\section*{Load-balance limit of synchronous parallel kinetic Monte Carlo}

\subsection*{Premises and conventions}

A simulated volume is divided into $P\ge 2$ domains. Domain $i$ holds a list of possible events with rates $r_{ie}$, and its total rate is $R_i=\sum_e r_{ie}$. The following premises are used.

\begin{enumerate}
\item The domains advance in common cycles. In each cycle every domain makes one attempt, and the clock of all domains advances by the same increment $\tau$. The increment is exponentially distributed with a rate $R_*$ shared by all domains and is independent of the events chosen.
\item In domain $i$ the attempt is event $e$ with probability $r_{ie}/R_*$. With the remaining probability $1-R_i/R_*$ it is a null event, which changes nothing.
\item The total rates $R_i$ stay fixed during the interval considered, and no executed event is revoked.
\item For the statistical part, domain $i$ contains $N_i$ mobile defects, each with the same total event rate $\Gamma>0$, so that $R_i=\Gamma N_i$. The $N_i$ are independent Poisson numbers of mean $n$.
\end{enumerate}

The useful fraction is the expected number of real events divided by the number of attempts. It counts attempts, not processor time. $\Pr$ denotes probability, $\mathrm{E}$ expectation and $\ln$ the natural logarithm. Further abbreviations are
\begin{equation}
L=\ln P,\qquad x=\sqrt{\frac{2L}{n}},\qquad s=nx=\sqrt{2nL},
\end{equation}
\begin{equation}
M=\max_i N_i,\qquad \bar N=\frac1P\sum_{i=1}^{P}N_i .
\end{equation}

\subsection*{Statement}

\textbf{(a) Given rates.} If at least one rate is positive, the largest useful fraction that a common rate $R_*$ permits is reached at $R_*=\max_i R_i$ and equals
\begin{equation}
U=\frac{\frac1P\sum_i R_i}{\max_i R_i}.
\label{eq:U}
\end{equation}

\textbf{(b) Poisson numbers, one configuration.} Let $P\to\infty$ and $\ln P/n\to0$. Then
\begin{equation}
\frac1x\left(U-\frac{1}{1+x}\right)\to0\quad\mbox{in probability},
\label{eq:b}
\end{equation}
which is the meaning of the estimate
\begin{equation}
U\approx\frac{1}{1+\sqrt{2\ln P/n}} .
\label{eq:main}
\end{equation}

\textbf{(c) Poisson numbers, many configurations.} Let many independent configurations be simulated for equal physical times with $R_*=\max_iR_i$ in each. The ratio of the expected number of real events to the expected number of attempts is
\begin{equation}
\bar U=\frac{n}{\mathrm{E}[M]} .
\label{eq:Ubar}
\end{equation}
It obeys the same limit as $U$ in (\ref{eq:b}), and for every $P\ge2$ and $n>0$ it satisfies
\begin{equation}
\bar U\ \ge\ \frac{1}{1+x+x^2/6}.
\label{eq:bound}
\end{equation}

\subsection*{Proof of (a)}

The padding leaves the waiting time of each domain correct. Put $q=R_i/R_*$ for a domain with $R_i>0$. Its first real event falls in cycle $m$ with probability $q(1-q)^{m-1}$, and the sum of $m$ exponential increments has density $R_*^m t^{m-1}e^{-R_*t}/(m-1)!$. The waiting time therefore has the density
\begin{equation}
\sum_{m=1}^{\infty}q(1-q)^{m-1}\frac{R_*^m t^{m-1}}{(m-1)!}e^{-R_*t}
=qR_*e^{-R_*t}e^{(1-q)R_*t}=R_ie^{-R_it},
\label{eq:wait}
\end{equation}
which is the exponential law with rate $R_i$.

The null probability $1-R_i/R_*$ must be non-negative in every domain, hence $R_*\ge\max_iR_i$. One cycle contains $P$ attempts and on average $\sum_iR_i/R_*$ real events. The useful fraction is $\sum_iR_i/(PR_*)$. It decreases with $R_*$, so its largest value is taken at the smallest permitted rate, which gives (\ref{eq:U}).

With $R_i=\Gamma N_i$ the rate $\Gamma$ cancels, and $U=\bar N/M$ whenever $M>0$. The excluded case $M=0$ has probability $e^{-nP}$, which tends to zero in the limit of (b).

\subsection*{Upper estimate of the largest number}

Let $N$ be a Poisson number of mean $n$. For $t>0$,
\begin{equation}
\mathrm{E}[e^{tN}]=e^{-n}\sum_{k=0}^{\infty}\frac{(ne^t)^k}{k!}=e^{n(e^t-1)} .
\label{eq:mgf}
\end{equation}
Since $j!\ge2\cdot3^{j-2}$ for $j\ge2$, a geometric series gives for $0<t<3$
\begin{equation}
e^t-1-t=\sum_{j=2}^{\infty}\frac{t^j}{j!}\le\frac{t^2}{2(1-t/3)} .
\end{equation}
Consequently
\begin{equation}
\mathrm{E}[e^{t(N-n)}]\le e^{\psi(t)},\qquad \psi(t)=\frac{nt^2}{2(1-t/3)} .
\label{eq:psi}
\end{equation}

For $\lambda>0$ the quantity $[\lambda+\psi(t)]/t$ is now minimised. With $v=1/t-1/3>0$ it becomes
\begin{equation}
\frac{\lambda+\psi(t)}{t}=\frac{\lambda}{3}+\lambda v+\frac{n}{2v}.
\end{equation}
The last two terms have their minimum at $v=\sqrt{n/(2\lambda)}$, where their sum is $\sqrt{2n\lambda}$. The minimum of the whole expression is therefore
\begin{equation}
y_\lambda=\sqrt{2n\lambda}+\frac{\lambda}{3},
\label{eq:ylam}
\end{equation}
and at the minimising $t$ one has $\psi(t)-ty_\lambda=-\lambda$.

\textbf{Expectation.} The exponential is convex, so Jensen's inequality applies. The exponential of the maximum is at most the sum of the exponentials. Together with (\ref{eq:psi}),
\begin{equation}
e^{t(\mathrm{E}[M]-n)}\le\mathrm{E}[e^{t(M-n)}]\le\sum_{i=1}^{P}\mathrm{E}[e^{t(N_i-n)}]\le e^{L+\psi(t)} .
\end{equation}
Taking the logarithm, dividing by $t$ and choosing the minimising $t$ for $\lambda=L$ yields
\begin{equation}
\mathrm{E}[M]\le n+\sqrt{2nL}+\frac L3=n\left(1+x+\frac{x^2}{6}\right).
\label{eq:EMup}
\end{equation}

\textbf{Probability.} Markov's inequality and the same choice of $t$ give
\begin{equation}
\Pr(N\ge n+y_\lambda)\le e^{-ty_\lambda+\psi(t)}=e^{-\lambda}.
\end{equation}
Put $\lambda=(1+\delta)L$ with $\delta>0$ and add the probabilities of all $P$ domains:
\begin{equation}
\Pr\left(M\ge n+s\left[\sqrt{1+\delta}+\frac{(1+\delta)x}{6}\right]\right)\le P\,e^{-(1+\delta)L}=P^{-\delta}\to0 .
\label{eq:Pup}
\end{equation}
For a given $\varepsilon>0$, choose $\delta$ so that $\sqrt{1+\delta}<1+\varepsilon$. As $x\to0$, the bracket falls below $1+\varepsilon$. Hence $M<n+(1+\varepsilon)s$ with probability tending to one.

\subsection*{Lower estimate of the largest number}

Let $0<a<1$, $n\ge1$ and $x\le1$; the last two conditions hold eventually in the limit considered. Stirling's bound $k!\le e\sqrt k\,(k/e)^k$ for $k\ge1$ gives, with $k=n(1+u)$ and $u\ge0$,
\begin{equation}
\Pr(N=k)=\frac{e^{-n}n^k}{k!}\ge\frac{e^{-nh(u)}}{e\sqrt k},\qquad h(u)=(1+u)\ln(1+u)-u .
\end{equation}
Here $h(0)=h'(0)=0$ and $h''(u)=1/(1+u)\le1$, so $h(u)\le u^2/2$.

Consider the integers $k$ from $m=\lceil n+as\rceil$ to $m+\lfloor\sqrt n\rfloor$. There are more than $\sqrt n$ of them, and each satisfies
\begin{equation}
k\le n+as+\sqrt n+1\le4n,
\end{equation}
because $as\le n$ and $\sqrt n+1\le2n$. The first inequality also gives
\begin{equation}
\sqrt{\frac{nu^2}{2}}\le\frac{as+\sqrt n+1}{\sqrt{2n}}
=a\sqrt L+\frac{1+1/\sqrt n}{\sqrt2}\le a\sqrt L+\sqrt2 .
\end{equation}
Each of these integers thus has a probability of at least $e^{-(a\sqrt L+\sqrt2)^2}/(2e\sqrt n)$. Summing over more than $\sqrt n$ of them,
\begin{equation}
p_a=\Pr(N\ge n+as)\ge\frac{1}{2e}\,e^{-(a\sqrt L+\sqrt2)^2}.
\label{eq:low}
\end{equation}
Since $P=e^L$,
\begin{equation}
Pp_a\ge\frac1{2e}\exp\left[(1-a^2)L-2\sqrt2\,a\sqrt L-2\right]\to\infty .
\label{eq:expo}
\end{equation}
Independence of the domains now gives
\begin{equation}
\Pr(M<n+as)=(1-p_a)^P\le e^{-Pp_a}\to0 .
\label{eq:Plow}
\end{equation}

As $\varepsilon>0$ and $a<1$ are arbitrary, (\ref{eq:Pup}) and (\ref{eq:Plow}) together show that
\begin{equation}
\frac{M-n}{s}\to1\quad\mbox{in probability}.
\label{eq:Mlim}
\end{equation}

\subsection*{Proof of (b)}

The mean $\bar N$ has expectation $n$ and variance $n/P$. The variance of $(\bar N-n)/s$ is $1/(2PL)$ and that of $\bar N/n$ is $1/(nP)$. Both vanish in the limit, so by Chebyshev's inequality $(\bar N-n)/s\to0$ and $\bar N/n\to1$ in probability. With (\ref{eq:Mlim}),
\begin{equation}
\frac{M}{\bar N}=1+xD,\qquad D=\frac{M-\bar N}{s}\,\frac{n}{\bar N}\to1\quad\mbox{in probability}.
\end{equation}
Because $M\ge\bar N$, the factor $D$ is non-negative. Hence
\begin{equation}
\left|U-\frac1{1+x}\right|=\frac{x|1-D|}{(1+x)(1+xD)}\le x|1-D| .
\end{equation}
Division by $x$ proves (\ref{eq:b}).

\subsection*{Proof of (c)}

In a physical time $T$ the expected number of cycles at fixed $N_i$ is $\Gamma MT$. The expected number of attempts is $P\Gamma MT$, and the expected number of real events is $\Gamma T\sum_iN_i$. Averaging each over the configurations gives
\begin{equation}
\bar U=\frac{\Gamma T\,Pn}{P\,\Gamma T\,\mathrm{E}[M]}=\frac{n}{\mathrm{E}[M]},
\end{equation}
which is (\ref{eq:Ubar}). Inserting (\ref{eq:EMup}) proves (\ref{eq:bound}).

For the limit, a lower estimate of $\mathrm{E}[M]$ is needed. For $0<a<1$,
\begin{equation}
M-n\ge as\,\mathbf 1_{\{M\ge n+as\}}-\max(n-M,0),
\end{equation}
where $\mathbf 1$ is one if the condition in its index holds and zero otherwise. Since $M\ge N_1$, the last term is at most $|N_1-n|$, whose expectation does not exceed the standard deviation $\sqrt n$. Therefore
\begin{equation}
\frac{\mathrm{E}[M]-n}{s}\ge a\Pr(M\ge n+as)-\frac{1}{\sqrt{2L}} .
\end{equation}
The right-hand side tends to $a$, and $a$ may be taken as close to one as desired. By (\ref{eq:EMup}) the left-hand side is at most $1+x/6$, which tends to one. Thus $\mathrm{E}[M]/n=1+xC$ with $C\to1$, and the algebra used for (b), with $C$ in place of $D$, gives the same limit for $\bar U$.

\subsection*{Consequence for the domain size}

Let a useful fraction $\bar U\ge U_0$ be required, with $0<U_0<1$, and put $g=1/U_0-1$. By (\ref{eq:bound}) it suffices that $x+x^2/6\le g$. Solving the quadratic equation for its positive root gives the sufficient condition
\begin{equation}
n\ge\frac{2\ln P}{x_0^2},\qquad x_0=3\left(\sqrt{1+\frac{2g}{3}}-1\right).
\label{eq:size}
\end{equation}
At fixed $U_0$ the sufficient mean number of defects per domain grows in proportion to $\ln P$.

\subsection*{Expected maximum at finite $P$}

For a non-negative integer variable the expectation is the sum of the probabilities of exceeding $k$. By independence,
\begin{equation}
\mathrm{E}[M]=\sum_{k=0}^{\infty}\left[1-(1-S_k)^P\right],\qquad
S_k=\Pr(N>k)=e^{-n}\sum_{j=k+1}^{\infty}\frac{n^j}{j!} .
\label{eq:sum}
\end{equation}
Taking the first term out of the tail leaves a confluent hypergeometric series:
\begin{equation}
S_k=\frac{e^{-n}n^{k+1}}{(k+1)!}\;{}_1F_1(1;k+2;n).
\label{eq:tail}
\end{equation}

If $3n/2$ is an integer $K$, the sum may be ended at $k=K-1$ with a controlled remainder. Bernoulli's inequality gives $1-(1-S_k)^P\le PS_k$. Furthermore $\sum_{k\ge K}S_k=\mathrm{E}[\max(N-K,0)]$ is at most $\mathrm{E}[N\mathbf 1_{\{N>K\}}]=n\Pr(N\ge K)$. Markov's inequality for $e^{tN}$ with $e^t=3/2$ then bounds the remainder by
\begin{equation}
Pn\exp\left[\frac n2-\frac{3n}{2}\ln\frac32\right].
\label{eq:rem}
\end{equation}

\subsection*{Numerical illustration: oxygen vacancies in HfO$_2$}

A model HfO$_2$ layer is divided into $P=128$ domains of equal volume with a mean of $n=300$ oxygen vacancies each. The vacancy numbers are taken as independent Poisson numbers, and every vacancy is assumed to have the same total hop rate $\Gamma$. Its value is not needed, because it cancels.

The logarithm is $L=4.852$, and the relative excess of the largest domain in leading order is $x=0.1799$. The estimate (\ref{eq:main}) and the bound (\ref{eq:bound}) become
\begin{equation}
\frac1{1+x}=0.8476,\qquad \frac{1}{1+x+x^2/6}=0.8437.
\end{equation}
The sum (\ref{eq:sum}), ended at $k=3n/2-1$ with a remainder (\ref{eq:rem}) below $10^{-6}$, gives
\begin{equation}
\mathrm{E}[M]=345.9,\qquad \bar U=\frac{n}{\mathrm{E}[M]}=0.8673.
\end{equation}
The leading estimate thus lies below the value from the sum by 2.0 percentage points. In this model 13.3 percent of all attempts are null events, which corresponds to 111.0 real events per cycle of 128 attempts.

The useful fraction rises with the mean number of vacancies per domain, and the values of $\bar U$ from the sum (\ref{eq:sum}) lie above both the leading estimate (\ref{eq:main}) and the lower bound (\ref{eq:bound}). All three are plotted against $n$ for a fixed number of $P=128$ domains. The estimate and the bound approach each other as $n$ grows.

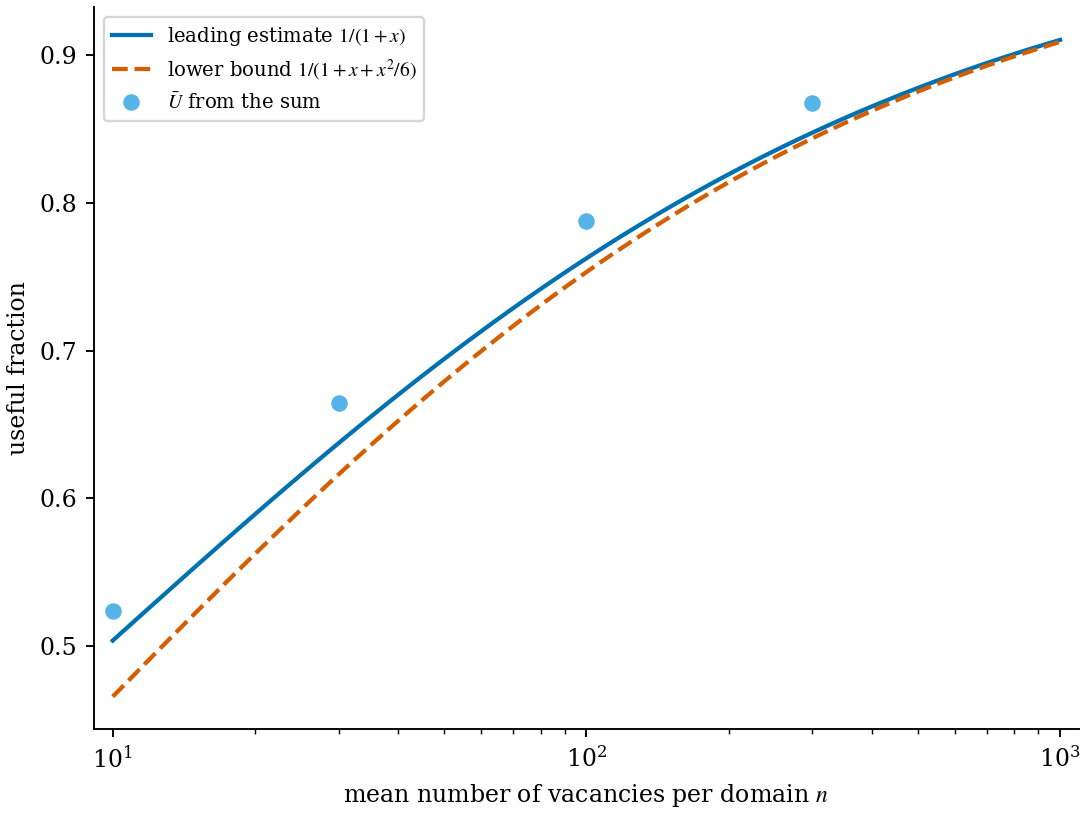

